# Sieverts' law for a film clamped to its substrate

## Result and conventions

A metal film on a thick substrate takes up H from H₂ gas:

$$\tfrac12\mathrm{H_2(g)} \rightleftharpoons \mathrm{H(film)} .$$

- $x$: moles of H per mole of metal. $\mu$: chemical potential per mole of H atoms.
- $V_m$: volume per mole of metal at $x=0$.
- $\eta$: linear expansion per unit $x$ of the free metal, equal along all axes.
- $E,\nu$: Young's modulus and Poisson ratio of the film, taken as isotropic.
- Tensile stress is positive. The film is stress-free at $x=0$ and temperature $T$.
- *Free*: no stress at any $x$. *Clamped*: in-plane strain held at zero, top face free of stress.

The free film obeys Sieverts' law, $x_0=K_s\sqrt p$. At the same $p$ and $T$ the clamped film holds

$$\boxed{x=\frac{W(Bx_0)}{B},\qquad B=\frac{2V_mE\eta^2}{(1-\nu)RT}}$$

where $W$ is the principal Lambert function, defined for $z\ge 0$ by $W(z)\,e^{W(z)}=z$ with $W\ge0$.

## Route 1: stress and a Maxwell relation

**Stress.** Let $\sigma$ be the equal stress along both in-plane axes. The in-plane strain, measured from the metal at $x=0$, is

$$\varepsilon=\eta x+\frac{1-\nu}{E}\,\sigma .$$

Clamping sets $\varepsilon=0$, so

$$\sigma=-\frac{E\eta x}{1-\nu}.$$

The film is in compression for $\eta>0$.

**Chemical potential under stress.** Let $g$ be the Helmholtz energy per mole of metal minus $2V_m\sigma\varepsilon$. The factor 2 counts the two loaded axes. Then

$$dg=-s\,dT-2V_m\,\varepsilon\,d\sigma+\mu\,dx .$$

Equality of the mixed derivatives gives

$$\left(\frac{\partial\mu}{\partial\sigma}\right)_{T,x}=-2V_m\left(\frac{\partial\varepsilon}{\partial x}\right)_{T,\sigma}=-2V_m\eta .$$

Integrate from zero stress at fixed $x$. Sieverts' law for the free film means $\mu(0,x)=\mu^\circ+RT\ln x$, hence

$$\mu(\sigma,x)=\mu^\circ+RT\ln x-2V_m\eta\sigma .$$

Insert the clamping stress:

$$\mu=\mu^\circ+RT\ln x+\frac{2V_mE\eta^2}{1-\nu}\,x=\mu^\circ+RT(\ln x+Bx).$$

**Equilibrium.** The gas fixes $\mu=\tfrac12\mu_{\mathrm{H_2}}$. At the same gas pressure the free film has $\mu=\mu^\circ+RT\ln x_0$. Equating the two,

$$\ln x+Bx=\ln x_0 .$$

Exponentiate and multiply by $B$: $(Bx)e^{Bx}=Bx_0$. Since $ye^y$ rises for $y\ge0$, there is one solution, $Bx=W(Bx_0)$. This is the result.

## Route 2: elastic energy and a sum over states

**Energy.** Put $s=\eta x$. Relative to the freely expanded metal, the clamped film has elastic strains $-s,-s,\zeta$, with $\zeta$ normal to the film. With Lamé constants

$$\lambda_L=\frac{E\nu}{(1+\nu)(1-2\nu)},\qquad G=\frac{E}{2(1+\nu)},$$

the energy density is

$$u=\tfrac12\lambda_L(\zeta-2s)^2+G(2s^2+\zeta^2).$$

The free top face lets $\zeta$ minimise $u$:

$$(\lambda_L+2G)\zeta=2\lambda_Ls\quad\Rightarrow\quad\zeta=\frac{2\nu}{1-\nu}\,s .$$

Substitution gives

$$u_{\min}=2Gs^2\,\frac{3\lambda_L+2G}{\lambda_L+2G}=\frac{E\eta^2x^2}{1-\nu}.$$

For $M$ metal atoms and $N=Mx$ solute atoms the volume is $MV_m/N_A$. With $R=N_Ak_B$,

$$\frac{U_{el}}{k_BT}=\frac{M}{RT}\,\frac{V_mE\eta^2}{1-\nu}\,x^2=\frac{BN^2}{2M}.$$

**Free film.** Independent, dilute solutes have the partition function $(Mq)^N/N!$, where $q$ collects site count, binding and vibration per metal atom. The gas sets the activity $a=e^{\mu/RT}$. For an ideal diatomic gas $a\propto\sqrt p$. The weights $(Mqa)^N/N!$ form a Poisson distribution of mean $Mqa$, so $x_0=qa=K_s\sqrt p$.

**Clamped film.** The elastic energy multiplies each weight by its Boltzmann factor:

$$w_N=\frac{(Mx_0)^N}{N!}\exp\left(-\frac{BN^2}{2M}\right).$$

The ratio of neighbours is

$$\frac{w_{N+1}}{w_N}=\frac{Mx_0}{N+1}\exp\left(-\frac{B(2N+1)}{2M}\right).$$

It falls as $N$ grows, so the weights have a single peak, where the ratio passes through 1. For $M\to\infty$ at fixed $x=N/M$ this condition becomes

$$\frac{x_0}{x}\,e^{-Bx}=1 .$$

Near the peak, the second derivative of $\ln w$ with respect to $x$ tends to $-M(1/x+B)$. The spread of $x$ therefore shrinks as $M^{-1/2}$, and the mean composition tends to the peak. Writing $y=Bx$, the peak condition is $ye^y=Bx_0$, so $y=W(Bx_0)$ and $x=W(Bx_0)/B$.

## Consequences

- $x=x_0e^{-Bx}$ with $B>0$ gives $x<x_0$. The sign of $\eta$ drops out.
- As $p\to0$, $x/x_0\to1$.
- Differentiating $\ln x+Bx=\ln K_s+\tfrac12\ln p$ gives the slope of the isotherm:

$$\frac{d\ln x}{d\ln p}=\frac{1}{2(1+Bx)} .$$

- To reach a given $x$, the clamped film needs a pressure $e^{2Bx}$ times that of the free film.

## Worked case: model film on MgO(001) at 500 K

The film is a model standing in for V. Its assumed parameters are $E=$ 130 GPa, $\nu=$ 0.35, $\eta=$ 0.06, $V_m=$ 8 cm³/mol and $K_s=k/\sqrt{p^\circ}$ with $k=$ 2.5 and $p^\circ=$ 100 kPa. The results are the model's, not vanadium's.

These give $B=$ 2.77.

| $p$ (Pa) | $x_0$, free | $x$, clamped | $\sigma$ (GPa) |
|---|---|---|---|
| 10 | 0.0250 | 0.0234 | −0.281 |
| 40 | 0.0500 | 0.0442 | −0.531 |
| 90 | 0.0750 | 0.0630 | −0.756 |

At 40 Pa, direct summation of the weights $w_N$ for $M=$ 2000 gives a mean $x$ of 0.0442. For the clamped film to reach the free film's content at 40 Pa, the pressure must be raised to 52.8 Pa.

How much H does clamping keep out of the film as the gas pressure rises? The plot shows the free content $x_0$ and the clamped content $x$ of the model film against $p$, at 500 K and with the film parameters above held fixed. The two isotherms start together at $p=0$ and move apart as $p$ rises, with the clamped film always holding less.

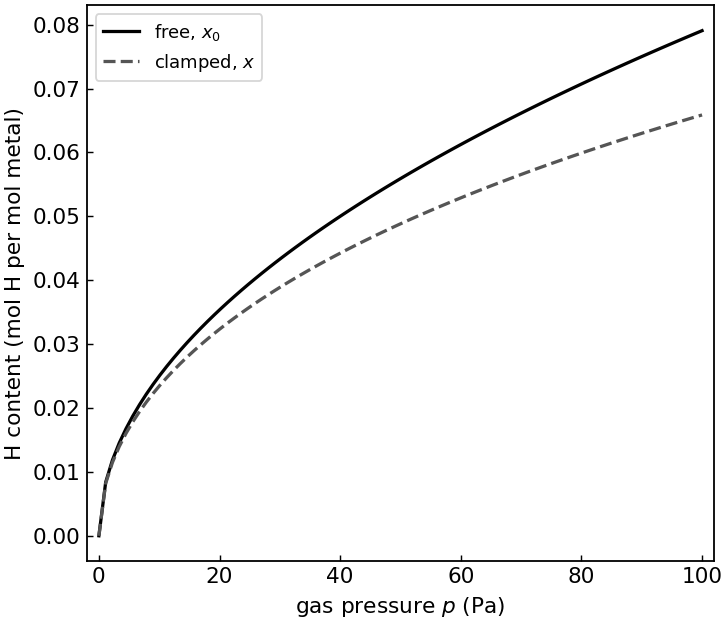

**Stretch of the substrate.** Let a film of thickness $h_f=$ 50 nm lie on MgO of thickness $h_s=$ 0.5 mm, held flat. Both share an in-plane strain $v$. With $Y=E/(1-\nu)$, the energy per area is

$$h_fY(\eta x-v)^2+h_sY_sv^2,\qquad Y_s=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}},$$

where $Y_s$ follows from zero stress normal to the (001) face. Minimising over $v$ gives

$$\frac{h_fY\eta^2x^2}{1+r},\qquad r=\frac{h_fY}{h_sY_s}.$$

Thus $B$ is replaced by $B/(1+r)$. The compiled values $C_{11}=$ 306 GPa and $C_{12}=$ 95 GPa (Råsander 2015) have no stated temperature and are assumed to hold at 500 K. They give $r=$ 5.85 × 10⁻⁵. The table uses the rigid limit $r=0$.

## What each route assumes

**Both routes**

- The gas is ideal, and its pressure on the top face is set to zero in the mechanics.
- The free film obeys Sieverts' law up to the compositions used. If its chemical potential contained a further term $RTAx$, the same steps would give $\ln x+(A+B)x=\ln(K_s\sqrt p)$. The boxed result takes $A=0$.
- Strains are small and elastic, and $E$, $\nu$ and $\eta$ do not depend on $x$.
- Composition is uniform. The film neither slips, cracks nor buckles, and the substrate is rigid.
- The film is large, $M\to\infty$, so that $x$ has a sharp value.

**Route 1 alone**

- The Maxwell relation for $g$ is used.
- The logarithm in $\mu$ is taken from Sieverts' law. No count of atomic arrangements enters.

**Route 2 alone**

- Solutes are placed independently, and the elastic energy depends on their total number, not on their arrangement.
- No chemical potential under stress and no Maxwell relation enter.